\section{Bilinear $e\times t_2$ coupling and the orthorhombic minima of an orbital triplet}

An orbital triplet $T_2$ at a site of symmetry $T_d$ has real basis states $|x\rangle,|y\rangle,|z\rangle$, referred to the cubic axes. It couples to one $e$ mode $(Q_\theta,Q_\epsilon)$, which transforms as $(2z^2-x^2-y^2,\sqrt3\,(x^2-y^2))$, and to one $t_2$ mode $(Q_\xi,Q_\eta,Q_\zeta)$, which transforms as $(yz,zx,xy)$. The modes are harmonic, with force constants $K_E$ and $K_T$. Nuclear kinetic energy and spin--orbit coupling are left out, and energies are measured from the undistorted site. The coupling consists of the linear terms and of the terms bilinear in one $e$ and one $t_2$ coordinate. Problems 1--5 place one electron in the triplet, and Problem 6 places three.

The combinations
\begin{equation}
P_{x}=-\tfrac12Q_\theta+\tfrac{\sqrt3}{2}Q_\epsilon,\qquad
P_{y}=-\tfrac12Q_\theta-\tfrac{\sqrt3}{2}Q_\epsilon,\qquad
P_z=Q_\theta
\end{equation}
sum to zero and are permuted like the axes. The linear coupling matrix has the elements $H_{kk}=-V_EP_k$ and $H_{xy}=-V_TQ_\zeta$, with cyclic counterparts; $V_E$ and $V_T$ are nonzero.

\subsection*{Problem 1. The bilinear term}

Show that symmetry allows one bilinear coupling constant, and write the adiabatic potential in coordinates with unit force constants.

\paragraph{Solution.}
The coupling matrix is real and symmetric, so it spans the symmetric square $[T_2^2]=A_1+E+T_2$. The products of an $e$ and a $t_2$ coordinate span $E\times T_2=T_1+T_2$. The two spaces share $T_2$ once, which gives one invariant. Each $P_k$ is unaffected by sign changes of the axes, so $(P_xQ_\xi,P_yQ_\eta,P_zQ_\zeta)$ transforms like $(Q_\xi,Q_\eta,Q_\zeta)$. Hence
\begin{equation}
H_{xy}=-V_TQ_\zeta+wQ_\theta Q_\zeta ,
\end{equation}
with cyclic counterparts.

Reversing the sign of both $e$ coordinates reverses $V_E$ and $w$; reversing all three $t_2$ coordinates reverses $V_T$ and $w$. We use this freedom to make $V_E$ and $V_T$ positive. Define $q_{\theta,\epsilon}=\sqrt{K_E}\,Q_{\theta,\epsilon}$, $p_k=\sqrt{K_E}\,P_k$, $(s_x,s_y,s_z)=\sqrt{K_T}\,(Q_\xi,Q_\eta,Q_\zeta)$ and
\begin{equation}
f=\frac{V_E}{\sqrt{K_E}},\qquad g=\frac{V_T}{\sqrt{K_T}},\qquad A=\frac{w}{\sqrt{K_EK_T}} .
\end{equation}
In an arbitrary sign convention, $A$ has the magnitude $|w|/\sqrt{K_EK_T}$ and the sign of $wV_EV_T$. The coupling matrix becomes
\begin{equation}\label{eq:H}
H=\begin{pmatrix}
-fp_x & -(g-Ap_z)s_z & -(g-Ap_y)s_y\\
-(g-Ap_z)s_z & -fp_y & -(g-Ap_x)s_x\\
-(g-Ap_y)s_y & -(g-Ap_x)s_x & -fp_z
\end{pmatrix}.
\end{equation}
It is traceless, with eigenvalues $\lambda_1\le\lambda_2\le\lambda_3$. By the variational principle the lowest sheet is
\begin{equation}\label{eq:U}
U=\tfrac12(q^2+s^2)+\lambda_1=\min_u W,\qquad W=\tfrac12(q^2+s^2)+u^{\mathsf T}Hu ,
\end{equation}
where $u$ is a real unit vector, $q^2=q_\theta^2+q_\epsilon^2$ and $s^2=\sum_k s_k^2$. By the Hellmann--Feynman theorem, a point is stationary on $U$ if $W$ is stationary there at fixed $u$, and $u$ is the nondegenerate lowest eigenvector of $H$ at that point.

\subsection*{Problem 2. Tetragonal and trigonal points}

Find the stationary points belonging to $u=(0,0,1)$ and $u=(1,1,1)/\sqrt3$, and show that their energies do not depend on $A$.

\paragraph{Solution.}
For $u=(0,0,1)$ we have $W=\tfrac12(q^2+s^2)-fq_\theta$, which does not contain $A$. It is stationary at $q_\theta=f$ with the other coordinates zero. There $H=\mathrm{diag}(f^2/2,f^2/2,-f^2)$, so $u$ is the lowest state. The three axes give three tetragonal points of energy $-E_E$, with
\begin{equation}
E_E=\frac{f^2}{2}=\frac{V_E^2}{2K_E}.
\end{equation}

For $u=(1,1,1)/\sqrt3$,
\begin{equation}
W=\tfrac12(q^2+s^2)-\tfrac23\sum_k(g-Ap_k)s_k .
\end{equation}
At $q=0$ and $s_x=s_y=s_z=2g/3$ the derivatives with respect to $s_k$ vanish. So do those with respect to $q_\theta$ and $q_\epsilon$, because for equal $s_k$ the bilinear term is proportional to $\sum_kp_k=0$. The eigenvalues of $H$ are $-4g^2/3$, belonging to $u$, and $2g^2/3$ twice. The four body diagonals give four trigonal points of energy $-E_T$, with
\begin{equation}
E_T=\frac{2g^2}{3}=\frac{2V_T^2}{3K_T}.
\end{equation}
The positions and energies of both families are independent of $A$. The stabilisation energies $E_E$ and $E_T$ are positive, and $fg=\sqrt{3E_EE_T}$.

\subsection*{Problem 3. The orthorhombic energy}

Let $|\pm\rangle=(|x\rangle\pm|y\rangle)/\sqrt2$. For $|A|<1$, find the stationary point belonging to $|+\rangle$ and its energy $E_O$.

\paragraph{Solution.}
Since $p_x+p_y=-q_\theta$, the expectation value in $|+\rangle$ gives
\begin{equation}\label{eq:Wplus}
W=\tfrac12(q^2+s^2)+\tfrac12fq_\theta-gs_z+Aq_\theta s_z .
\end{equation}
The last term is $wQ_\theta Q_\zeta$. At the stationary point $q_\epsilon=s_x=s_y=0$. Writing $q_\theta=-X$ and $s_z=Y$, the remaining conditions are $X=f/2+AY$ and $Y=g+AX$, with the solution
\begin{equation}\label{eq:XY}
X=\frac{f/2+Ag}{1-A^2},\qquad Y=\frac{g+Af/2}{1-A^2}.
\end{equation}
At the stationary point of a quadratic form plus linear terms, the value is half that of the linear terms. Therefore
\begin{equation}
E_O=-\tfrac12\left(\tfrac12fX+gY\right)=-\frac{f^2/4+g^2+Afg}{2(1-A^2)},
\end{equation}
or
\begin{equation}\label{eq:EO}
E_O=-\frac{\tfrac14E_E+\tfrac34E_T+\tfrac{\sqrt3}{2}A\sqrt{E_EE_T}}{1-A^2}.
\end{equation}
At given $|A|$, the positive sign yields the lower energy and is called favourable.

At this point $H$ is diagonal in the basis $|+\rangle,|-\rangle,|z\rangle$. With $g+AX=Y$ its eigenvalues are
\begin{equation}\label{eq:levels}
\lambda_+=-\tfrac12fX-Y^2,\qquad \lambda_-=-\tfrac12fX+Y^2,\qquad \lambda_z=fX .
\end{equation}
Equation~\eqref{eq:EO} thus describes a stationary point of $U$ when $Y\neq0$ and $\tfrac32fX+Y^2>0$. Both conditions hold for $0\le A<1$, where $X$ and $Y$ are positive. The distortion preserves the twofold axis $z$ and the two mirror planes containing it, so its symmetry is $C_{2v}$. Reversing $s_z$ exchanges $|+\rangle$ and $|-\rangle$. Three axes and two signs give six equivalent orthorhombic points.

\subsection*{Problem 4. From saddle points to minima}

Find the curvatures at an orthorhombic point. Show that it is a saddle point for $A=0$ and $E_E\ne E_T$, and a minimum for $0<A<1$ and $E_E$ sufficiently near $E_T$.

\paragraph{Solution.}
Changes of $q_\theta$ and $s_z$ leave the eigenvectors unchanged. Their block of the Hessian follows from Eq.~\eqref{eq:Wplus} and has the positive eigenvalues $1\pm A$.

Each of the coordinates $q_\epsilon$ and $s_\pm=(s_y\pm s_x)/\sqrt2$ mixes one pair of states. To first order in these coordinates, Eq.~\eqref{eq:H} gives
\begin{equation}\label{eq:M}
\langle+|H|-\rangle=-\tfrac{\sqrt3}{2}fq_\epsilon,\qquad
\langle z|H|\pm\rangle=-Gs_\pm,\qquad G=g-\tfrac12AX .
\end{equation}
The three pairs are different, and the bilinear terms containing $s_x$ or $s_y$ have no diagonal elements in this basis. The Hessian is therefore diagonal in $q_\epsilon,s_+,s_-$. Suppose a coordinate mixes levels $i$ and $j$, holding $n_i$ and $n_j$ electrons, with matrix element $M$ per unit displacement. Second-order perturbation theory gives its curvature as
\begin{equation}\label{eq:k}
k=1-\frac{2(n_i-n_j)M^2}{\lambda_j-\lambda_i}.
\end{equation}
With one electron in $|+\rangle$, the coordinate $s_-$ mixes two empty levels and has $k_-=1$. The other two curvatures are
\begin{equation}\label{eq:k1}
k_\epsilon=1-\frac{3f^2}{4Y^2},\qquad k_+=1-\frac{2G^2}{\tfrac32fX+Y^2}.
\end{equation}
For $A=0$ they reduce to
\begin{equation}\label{eq:k0}
k_\epsilon=\frac{E_T-E_E}{E_T},\qquad k_+=\frac{E_E-E_T}{E_E+E_T}.
\end{equation}
These have opposite signs when $E_E\neq E_T$, so the point is a saddle.

Now take $E_E=E_T$, that is $g^2=3f^2/4$, and $0<A<1$. Then $Y>g$, so $k_\epsilon>0$. Also $X>f/2$, so the denominator in $k_+$ exceeds both $2g^2$ and $Y^2$. From $0<AX=Y-g$ it follows that $-Y/2<G<g$. Hence $2G^2$ is below the larger of $2g^2$ and $Y^2/2$, and $k_+>0$. All five curvatures are positive, and by continuity they stay positive in an interval of $E_T/E_E$ around 1.

\subsection*{Problem 5. When the orthorhombic points are lowest}

(a) For $0<A<1$, find the range of $r=\sqrt{E_T/E_E}$ in which $E_O$ lies below both $-E_E$ and $-E_T$. (b) For $r=1$, show to first order in $A>0$ that no other electronic state gives a lower energy.

\paragraph{Solution.}
(a) Completing the squares in Eq.~\eqref{eq:EO} gives
\begin{equation}
\begin{aligned}
E_O+E_E&=-\frac{3E_E}{4}\,\frac{(r+A/\sqrt3)^2-(1-A^2)}{1-A^2},\\
E_O+E_T&=-\frac{E_T}{4}\,\frac{(1/r+\sqrt3A)^2-(1-A^2)}{1-A^2}.
\end{aligned}
\end{equation}
Both differences are negative when
\begin{equation}\label{eq:window}
r>\sqrt{1-A^2}-\frac{A}{\sqrt3}\qquad\text{and}\qquad \frac1r>\sqrt{1-A^2}-\sqrt3A .
\end{equation}
Both right-hand sides are below 1, so this range contains $r=1$. To first order in $A$ it is $1-A/\sqrt3<r<1+\sqrt3A$. Together with Problem 4, this shows that near $E_E=E_T$ the six orthorhombic points are minima and are the lowest of the three families.

The plot below shows the energies of the three families against $r$, in units of $E_E$, with $E_O$ drawn for $A=0$ and for $A=0.20$. For $A=0$ the orthorhombic energy lies between the other two and meets them at $r=1$. The bilinear term lowers only $E_O$, which then lies below both between the marked values $r=0.86$ and $r=1.58$ given by Eq.~\eqref{eq:window}.

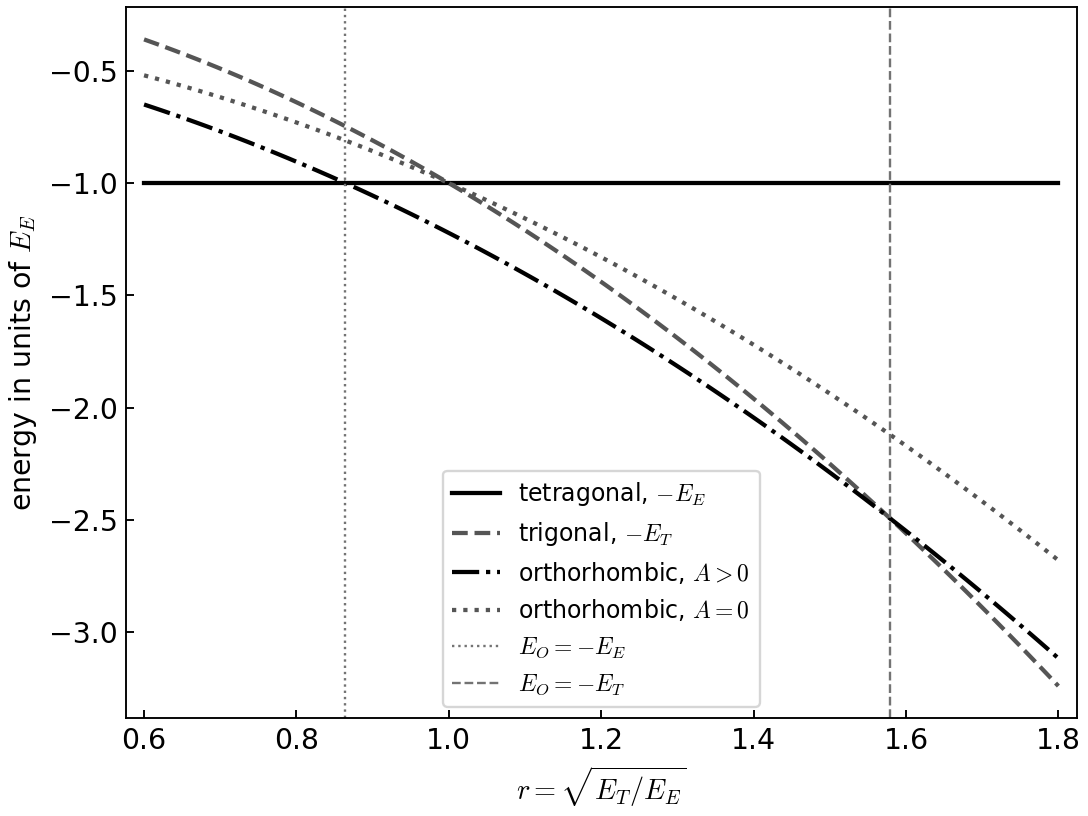

(b) Put $a_k=u_k^2$ and $\sigma=a_xa_y+a_ya_z+a_za_x$. At $A=0$ and fixed $u$, the minimum of $W$ lies at $p_k=f(3a_k-1)/2$ and $s_z=2gu_xu_y$, with cyclic counterparts. The first-order shift is the bilinear term evaluated there, so
\begin{equation}
\min_{q,s}W=-E_E(1-3\sigma)-3E_T\sigma-2Afg\,(\sigma-9a_xa_ya_z)+O(A^2).
\end{equation}
For $r=1$ the first two terms add up to $-E_E$ for every $u$, and the lowest state maximises $\sigma-9a_xa_ya_z$. Label the axes so that $a_z=t\le1/3$ is the smallest weight. Then
\begin{equation}
\sigma-9a_xa_ya_z=a_xa_y(1-9t)+t(1-t).
\end{equation}
For $t\ge1/9$ this is at most $t(1-t)\le2/9$. For $t<1/9$, the bound $a_xa_y\le(1-t)^2/4$ makes it at most $(1-t)(1-3t)^2/4\le1/4$. The maximum $1/4$ requires $t=0$ and $a_x=a_y=1/2$, which are the states $|\pm\rangle$. To this order the orthorhombic points are the global minima.

\subsection*{Problem 6. The negative vacancy in silicon}

Model the vacancy $V^-$ by four orthonormal dangling orbitals $\phi_1,\dots,\phi_4$ on neighbours along $[111]$, $[1\bar1\bar1]$, $[\bar11\bar1]$ and $[\bar1\bar11]$. They hold five electrons, one from each neighbour and one for the charge. Two fill the symmetric combination, which is taken to lie lowest and to be inert. The other three occupy the triplet
\begin{equation}
\begin{aligned}
|x\rangle&=\tfrac12(\phi_1+\phi_2-\phi_3-\phi_4),\\
|y\rangle&=\tfrac12(\phi_1-\phi_2+\phi_3-\phi_4),\\
|z\rangle&=\tfrac12(\phi_1-\phi_2-\phi_3+\phi_4).
\end{aligned}
\end{equation}
Treat them as independent electrons, each subject to Eq.~\eqref{eq:H}. Assume the model parameters $K_E=5$~eV/\AA$^2$, $K_T=5$~eV/\AA$^2$, $V_E=1$~eV/\AA, $V_T=0.8$~eV/\AA\ and $w=1$~eV/\AA$^2$. Extend Eq.~\eqref{eq:EO} to three electrons and decide whether the bilinear term produces a $C_{2v}$ minimum in this model.

\paragraph{Solution.}
The parameters give $E_E=100$~meV, $E_T=85.3$~meV, $A=0.20$ and $r=0.924$. They satisfy Eq.~\eqref{eq:window}, and a single electron would have orthorhombic minima at $E_O=-109$~meV.

For three electrons, $\lambda_1$ in the potential is replaced by $2\lambda_1+\lambda_2$. Give the states $|+\rangle,|-\rangle,|z\rangle$ the occupations $(n_+,n_-,n_z)$, and put $\mu=n_++n_--2n_z$ and $\nu=n_+-n_-$. Their summed energy is $\tfrac12\mu fq_\theta-\nu(g-Aq_\theta)s_z$. This is the coupling in Eq.~\eqref{eq:Wplus} with $f\to\mu f$, $g\to\nu g$ and $A\to\nu A$, so for $|\nu A|<1$ the stationary energy is
\begin{equation}\label{eq:Emunu}
E(\mu,\nu)=-\frac{\tfrac14\mu^2E_E+\tfrac34\nu^2E_T+\tfrac{\sqrt3}{2}\mu\nu^2A\sqrt{E_EE_T}}{1-\nu^2A^2}.
\end{equation}
Up to the exchange of $|+\rangle$ and $|-\rangle$ there are three ways to assign two, one and zero electrons. A fourth stationary point has a pure $e$ distortion, with two electrons in $|x\rangle$ and one in $|z\rangle$. Their summed energy is $-\sqrt3fq_\epsilon$, which gives $q_\epsilon=\sqrt3f$ and the total energy $-3E_E$ for any $A$. Diagonalising $H$ at each point of the following table confirms that the occupations follow the order of the levels.

\begin{center}
\begin{tabular}{lccc}
\hline
Occupation & $(\mu,\nu)$ & Energy for $w=0$ (meV) & Energy with $w$ (meV)\\
\hline
$(2,1,0)$ & $(3,1)$ & $-289$ & $-351$\\
$(1,0,2)$ & $(-3,1)$ & $-289$ & $-251$\\
$(2,0,1)$ & $(0,2)$ & $-256$ & $-305$\\
pure $e$ & -- & $-300$ & $-300$\\
\hline
\end{tabular}
\end{center}

For $w=0$ the energy of $(2,1,0)$ is a weighted mean of $-3E_E$ and $-3E_T$, and the pure $e$ point is the lowest of the four. With the bilinear term, $(2,1,0)$ becomes the lowest, lying $51.0$~meV below the pure $e$ point. Its energy is Eq.~\eqref{eq:EO} with $E_E$ replaced by $9E_E$:
\begin{equation}
E(3,1)=-\frac{\tfrac94E_E+\tfrac34E_T+\tfrac{3\sqrt3}{2}A\sqrt{E_EE_T}}{1-A^2}.
\end{equation}

Its coordinates follow from Eq.~\eqref{eq:XY} with $f\to3f$, which gives $Q_\theta=-0.346$~\AA\ and $Q_\zeta=0.229$~\AA. The relation $Y=g+AX$ still holds, so Eqs.~\eqref{eq:levels} and \eqref{eq:M} apply with the new $X$ and $Y$ and the original $f$. The levels are $\lambda_+=-436$~meV, $\lambda_-=89.7$~meV and $\lambda_z=346$~meV. Their spread of $0.781$~eV is smaller than the band gap of silicon, $1.12$~eV at 300~K (compiled value, Wing 2021), as is required if all three are to lie in the gap.

The $(q_\theta,s_z)$ block again has the eigenvalues $1\pm A$, and Eq.~\eqref{eq:k} gives
\begin{equation}
\begin{aligned}
k_\epsilon&=1-\frac{3f^2}{4Y^2}=0.429,\\
k_+&=1-\frac{4G^2}{\tfrac32fX+Y^2}=0.597,\\
k_-&=1-\frac{2G^2}{\tfrac32fX-Y^2}=0.386.
\end{aligned}
\end{equation}
All five curvatures are positive. For $w=0$, in contrast, $Y=g$ and $k_\epsilon$ takes the value in Eq.~\eqref{eq:k0}, here $-0.172$. The bilinear term thus turns six saddle points of the model vacancy into six equivalent $C_{2v}$ minima. In the minimum with axis $z$ considered here, the unpaired electron occupies $|-\rangle=(\phi_2-\phi_3)/\sqrt2$ and is shared equally by two of the four neighbours.